# A quiet stop from two voltage levels

**Lecturer:** A polysilicon shutter plate must travel from rest at $x=0$ to a chosen $x_f$ and stay there, without damping. The smallest model has one coordinate: $x$, counted towards the fixed electrode. The plate is rigid and conducting, with mass $m$, overlap area $A$ and a linear spring $k$. The vacuum gap is $g$ at zero voltage, fringe fields are left out, and the source sets $V$ instantly. Then

$$m\ddot x=\frac{\varepsilon_0AV^2}{2(g-x)^2}-kx .$$

With $u=x/g$, $\omega_0=\sqrt{k/m}$ and $\beta=\varepsilon_0AV^2/(kg^3)$ this becomes

$$\frac{\ddot u}{\omega_0^2}=\frac{\beta}{2(1-u)^2}-u .$$

Take $x_f=g/4$. Apply $V_1$ until the velocity first returns to zero, then switch to $V_h$.

**Student:** Nothing removes energy here. How can the plate not ring?

**Lecturer:** Both forces are finite, so position and velocity are continuous through the switch. Suppose the plate is at $u=1/4$ with zero velocity at that moment, and the net force at $V_h$ vanishes there. Then $u=1/4$ for all later times solves the equation of motion, and the solution for a given position and velocity is unique. That makes two conditions, one for each voltage.

**Student:** The first condition concerns a velocity. Don't you need the whole trajectory?

**Lecturer:** Energy suffices. Multiply the scaled equation by $2\dot u$ and integrate from rest at $u=0$:

$$\frac{\dot u^2}{\omega_0^2}=\frac{\beta u}{1-u}-u^2=\frac{u\,[\beta-u(1-u)]}{1-u}.$$

A velocity zero at $u=1/4$ requires $\beta_1=\frac14\cdot\frac34=\frac3{16}$. With this value,

$$\frac{\dot u^2}{\omega_0^2}=\frac{u\left(\frac14-u\right)\left(\frac34-u\right)}{1-u}.$$

The right side is positive for $0<u<1/4$, so $u=1/4$ is the first stop after the start.

The second condition is force balance at $u=1/4$:

$$\beta_h=2\cdot\frac14\left(\frac34\right)^2=\frac9{32},\qquad \frac{V_1^2}{V_h^2}=\frac{\beta_1}{\beta_h}=\frac23 .$$

**Student:** That looks backwards. I'd kick hard first and then hold with less.

**Lecturer:** Check the forces on arrival, in units of $kg$. At $V_1$ the electrostatic force is $\frac{3/16}{2(3/4)^2}=\frac16$, while the spring pulls back with $\frac14$. The net force is $-\frac1{12}$, so without a switch the plate would swing back. The higher level raises the electrostatic force from $\frac16$ to $\frac14$ and closes the balance.

**Student:** Then why not apply $V_h$ from the start and let the plate overshoot a little?

**Lecturer:** Put $\beta_h$ into the energy equation. A turning point now needs $u(1-u)=\frac9{32}$, but $u(1-u)$ is at most $\frac14$. There is no turning point, and the plate crosses the whole gap. In this model, the lower first level prevents a collision as well as ringing.

**Student:** If the plate can run away at $V_h$, is the resting place even stable?

**Lecturer:** Differentiate the net force at fixed voltage. The effective stiffness at $u=1/4$ is

$$k_{\rm eff}=k\left[1-\frac{\beta_h}{(1-u)^3}\right]=k\left[1-\frac9{32}\cdot\frac{64}{27}\right]=\frac k3>0 .$$

The equilibrium is locally stable. The start at $u=0$ with the same voltage simply carries too much energy to stay near it.

**Student:** And when do I switch?

**Lecturer:** Integrate $dt=du/\dot u$ with $u=\frac14\sin^2\theta$. The square-root singularities at both ends cancel:

$$t_1=\frac2{\omega_0}\int_0^{\pi/2}\sqrt{\frac{4-\sin^2\theta}{3-\sin^2\theta}}\;d\theta .$$

The integrand exceeds 1, so $t_1$ is longer than $\pi/\omega_0$, half a period of the plate on its spring alone.

**Student:** Give me volts and microseconds.

**Lecturer:** Use assumed model parameters: $g=2$ µm, $A=10000$ µm², $k=2$ N/m and $m=5 \times 10^{-11}$ kg. The voltages follow from $V^2=\beta kg^3/(\varepsilon_0A)$.

| Quantity | Value in the model |
|---|---|
| Travel $x_f$ | 500 nm |
| First level $V_1$ | 5.82 V |
| Hold level $V_h$ | 7.13 V |
| $V_1^2/V_h^2$ | 0.6667 |
| $\pi/\omega_0$ | 15.7 µs |
| Switching time $t_1$ | 18.6 µs |

**Student:** My switch will be late. Does the whole argument collapse?

**Lecturer:** Let the delay be $\delta$, and keep terms of first order in it. The net force $-kg/12=-kx_f/3$ gives the plate a return speed $\omega_0^2x_f\delta/3$, while its position changes at second order. Small oscillations about the hold point have angular frequency $\sqrt{k_{\rm eff}/m}=\omega_0/\sqrt3$. Speed divided by frequency gives the residual amplitude

$$a=\frac{\omega_0\delta}{\sqrt3}\,x_f .$$

For an assumed delay of 50 ns, this is 2.89 nm. The ringing grows in proportion to the delay, starting from zero.

**Student:** Fine, but you chose one quarter. Perhaps the fractions just happen to work.

**Lecturer:** Replace $\frac14$ by $s=x_f/g$, with $0<s<\frac13$. The velocity condition gives $\beta_1=s(1-s)$, and the energy equation factors as

$$\frac{\dot u^2}{\omega_0^2}=\frac{u(s-u)(1-s-u)}{1-u}.$$

Since $s<1-s$, the first stop is at $u=s$. Force balance gives $\beta_h=2s(1-s)^2$. Restoring the units,

$$V_1^2=\frac{kg\,x_f(g-x_f)}{\varepsilon_0A},\qquad V_h^2=\frac{2k\,x_f(g-x_f)^2}{\varepsilon_0A},$$

$$\boxed{\frac{V_1^2}{V_h^2}=\frac{g}{2(g-x_f)}}$$

At $x_f=g/4$ the boxed ratio is $\frac23$, the value found from the small model.

**Student:** Where does the limit $g/3$ enter? Your energy argument seems happy beyond it.

**Lecturer:** It is: the first stop is at $s$ for every $s<\frac12$. The limit comes from the hold. The effective stiffness there is

$$k_{\rm eff}=k\,\frac{1-3s}{1-s},$$

which is positive for $s<\frac13$ and vanishes at $s=\frac13$. Within the stable range the squared-voltage ratio rises from $\frac12$, approached as $s\to0$, towards $\frac34$, approached as $s\to\frac13$. Thus $V_1<V_h$ throughout.

**Student:** And the runaway at a single step to $V_h$? Is that general too?

**Lecturer:** It depends on the travel. A turning point requires $u(1-u)=2s(1-s)^2$, so it disappears once $2s(1-s)^2>\frac14$. The left side increases with $s$ up to $\frac13$, and equality occurs at

$$s_*=\frac{3-\sqrt5}{4}=0.1910.$$

For $s<s_*$, a single step to $V_h$ leaves the plate oscillating about $x_f$. For $s_*<s<\frac13$, it drives the plate across the gap. The two-level sequence brings it to rest at $x_f$ in both ranges.

The hold curve crosses $\beta=\frac14$ at $s_*$, while the curve for the first level stays below that line throughout the stable range. Plotted are the scaled squared voltages $\beta_1=s(1-s)$ and $\beta_h=2s(1-s)^2$ against the travel $s=x_f/g$, with no other parameter left to fix. Above the horizontal line, a single step from rest at $u=0$ sends the plate across the gap.

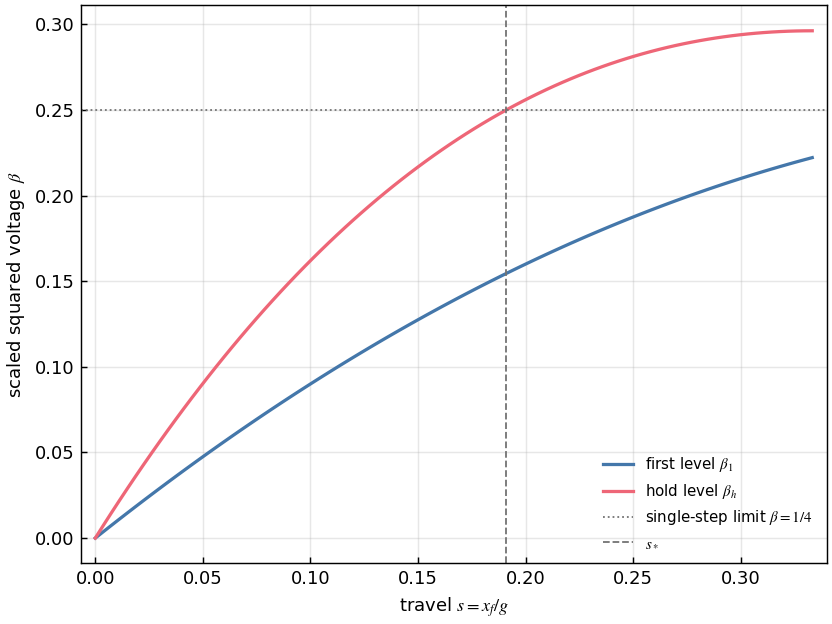

